\textbf{Lecturer.} A thick film of poly(methyl methacrylate) is exposed to trimethylaluminium for a time $t$, then purged. Here is the bound uptake $M$, in molecules per area. The values are made up for this exercise and rounded, with independent relative standard errors $\sigma=2\,\%$.

\begin{center}
\begin{tabular}{lcccc}
$i$ & 1 & 2 & 3 & 4\\
\hline
$t_i$ (s) & 30 & 120 & 480 & 1920\\
$M_i$ (nm$^{-2}$) & 14.5 & 51 & 149 & 327
\end{tabular}
\end{center}

A further made-up reading, on a saturated thin film, gives the site density $N=4.0$~nm$^{-3}$ with an independent error $\sigma_N=5\,\%$. What can you infer about diffusion and trapping?

\textbf{Student.} Why not just fit a diffusive $\sqrt t$ law?

\textbf{Lecturer.} The times span a factor $r=t_4/t_1=64$. Your law predicts $M_4/M_1=8.0$, but the data give 22.6. So model the film as a half-space $x>0$, initially free of precursor. Mobile molecules of density $C$ diffuse with constant coefficient $D$. They bind irreversibly, one per site, with rate constant $k$, to immobile empty sites of density $n$, initially $N$. The surface is held at $C=C_s$, and $C$ vanishes at depth. The purge removes mobile molecules without further binding. Finally, take diffusion as quasi-steady, dropping $\partial C/\partial t$:
\begin{equation}
D\frac{\partial^2C}{\partial x^2}=kCn,\qquad \frac{\partial n}{\partial t}=-kCn.
\label{eq:model}
\end{equation}

\textbf{Student.} Those are coupled and nonlinear. How do you get a formula to invert?

\textbf{Lecturer.} Introduce the local dose $u=k\int_0^t C\,dt'$, whose surface value is $T=kC_st$. The second equation gives $n=Ne^{-u}$. Integrating the first over time, with subscripts $x$ for derivatives, gives
\begin{equation}
\lambda^2u_{xx}=1-e^{-u},\qquad \lambda=\sqrt{\frac{D}{kN}}.
\label{eq:dose}
\end{equation}
Multiply by $u_x$ and integrate from infinite depth, where $u$ and $u_x$ vanish:
\begin{equation}
\lambda u_x=-\sqrt2\,f(u),\qquad f(u)=\sqrt{u-1+e^{-u}}.
\label{eq:first}
\end{equation}
By \eqref{eq:dose}, the uptake $\int_0^\infty N(1-e^{-u})\,dx$ equals $-N\lambda^2u_x(0)$, so
\begin{equation}
M=A\sqrt{T-1+e^{-T}},\qquad A=\sqrt{\frac{2DN}{k}},\qquad T=\frac t\tau,\qquad \tau=\frac1{kC_s}.
\label{eq:uptake}
\end{equation}
For $T\ll1$, $f^2\simeq T^2/2$ gives the linear law $M\simeq C_s\sqrt{DNk}\,t$. For $T\gg1$, $M\simeq\sqrt{2DNC_st}$. This is your square-root law, that of a sharp front at depth $M/N$ fed by the flux $DC_sN/M$.

\textbf{Student.} Couldn't different pairs $(A,\tau)$ fit the same two readings?

\textbf{Lecturer.} Consider the logarithmic slope $s=d\ln f/d\ln T$:
\begin{equation}
\frac1{2s}=\frac1{1-e^{-T}}-\frac1T,\qquad
\frac{d}{dT}\frac1{2s}=\frac1{T^2}-\frac1{4\sinh^2(T/2)}>0.
\end{equation}
The inequality follows from $\sinh y>y$ for $y>0$. Thus $s$ falls monotonically from 1 to $1/2$. Write $s_i=s(t_i/\tau)$. The ratio
\begin{equation}
\frac{M_4}{M_1}=\frac{f(t_4/\tau)}{f(t_1/\tau)}
\end{equation}
has logarithmic derivative $s_1-s_4>0$ with respect to $\tau$, so it takes each value between $\sqrt r$ and $r$ once. Our root is $\tau=117$~s, and then $A=M_1/f(t_1/\tau)=83.2$~nm$^{-2}$.

\textbf{Student.} Two parameters from two readings test nothing.

\textbf{Lecturer.} The unused readings do. Equation \eqref{eq:uptake} predicts $M_2=51.7$~nm$^{-2}$ and $M_3=147$~nm$^{-2}$, each within one standard error of the table. Using $N$, we obtain the reaction length and the transport product $P=DC_s$:
\begin{equation}
\lambda=\frac{A}{\sqrt2\,N}=14.7\ \mathrm{nm},\qquad
P=\frac{A^2}{2N\tau}=7.41\ \mathrm{nm^{-1}\,s^{-1}}.
\end{equation}

\textbf{Student.} But inverting a ratio could amplify the errors.

\textbf{Lecturer.} It does. Let $\epsilon_i=\delta\ln M_i$ and $\epsilon_N=\delta\ln N$. To first order, $\epsilon_i=\delta\ln A-s_i\,\delta\ln\tau$. Solving for readings 1 and 4, with $\Delta=s_1-s_4$,
\begin{equation}
\delta\ln\tau=\frac{\epsilon_4-\epsilon_1}{\Delta},\qquad
\delta\ln A=\frac{s_1\epsilon_4-s_4\epsilon_1}{\Delta}.
\end{equation}
These two errors are correlated, so substitute them before squaring:
\begin{equation}
\delta\ln\lambda=\frac{s_1\epsilon_4-s_4\epsilon_1}{\Delta}-\epsilon_N,\qquad
\delta\ln P=\frac{(2s_1-1)\epsilon_4-(2s_4-1)\epsilon_1}{\Delta}-\epsilon_N.
\end{equation}
The independent terms now add in quadrature. With $s_1=0.959$ and $s_4=0.532$, the relative standard error of $\tau$ is $\sqrt2\,\sigma/\Delta=6.6\,\%$. Those of $A$, $\lambda$ and $P$ are $5.1\,\%$, $7.2\,\%$ and $6.6\,\%$.

\textbf{Student.} Wouldn't the two largest signals do better?

\textbf{Lecturer.} No: their slopes differ by just $s_3-s_4=0.11$, which raises the error of $\tau$ to $25\,\%$. A large slope difference requires exposures on both sides of the crossover.

The bend in the curve of $M$ against $t$, on logarithmic axes, is that crossover: around $t=\tau=117$~s, the uptake \eqref{eq:uptake} with $A=83.2$~nm$^{-2}$ leaves the linear law and approaches the square-root law. Readings 1 and 4, which fix the curve, lie on opposite sides of the bend. Readings 3 and 4 both lie at $t>\tau$, where the slopes differ much less.

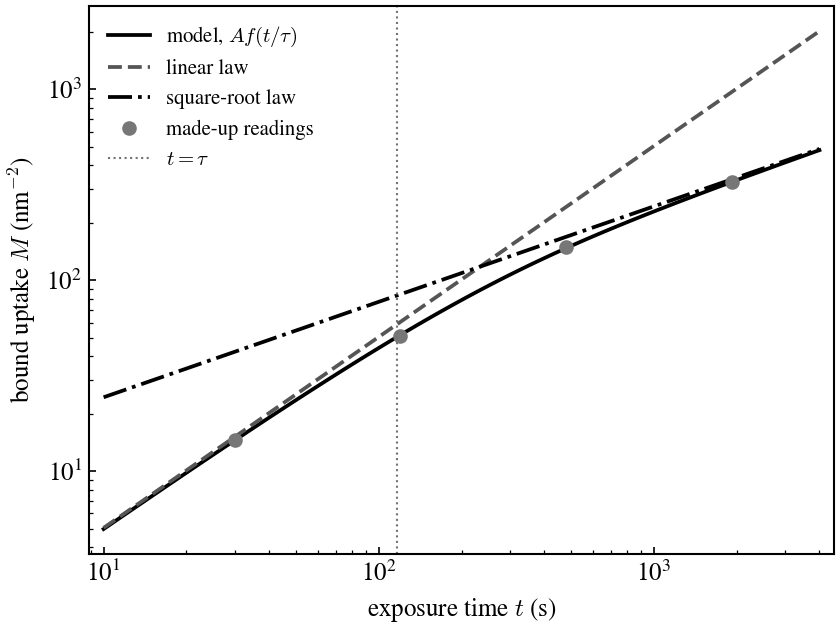

\textbf{Student.} You still haven't given me $D$ or $k$.

\textbf{Lecturer.} These data cannot. Multiply $C$ and $C_s$ by any factor and divide $D$ and $k$ by it: \eqref{eq:model} yields the same $n(x,t)$. With an assumed $C_s=0.005$~nm$^{-3}$, we get $D=P/C_s=1500$~nm$^2$/s and $k=1/(\tau C_s)=1.7$~nm$^3$/s. These are the model's values, not the real polymer's.

\textbf{Student.} Then is it consistent to neglect the storage of mobile molecules?

\textbf{Lecturer.} Count them. Equation \eqref{eq:first} contains no $t$, so raising $T$ merely shifts the dose profile inward. Hence $C=k^{-1}\partial u/\partial t$ is proportional to $u_x$, namely $C=C_su_x/u_x(0)$, and
\begin{equation}
\frac1M\int_0^\infty C\,dx=\frac{C_sT}{2Nf(T)^2}.
\end{equation}
This fraction falls with time because $s>1/2$. For the assumed $C_s$ it is $0.53\,\%$ at the shortest exposure, so it lies below $\sigma$ for all four readings.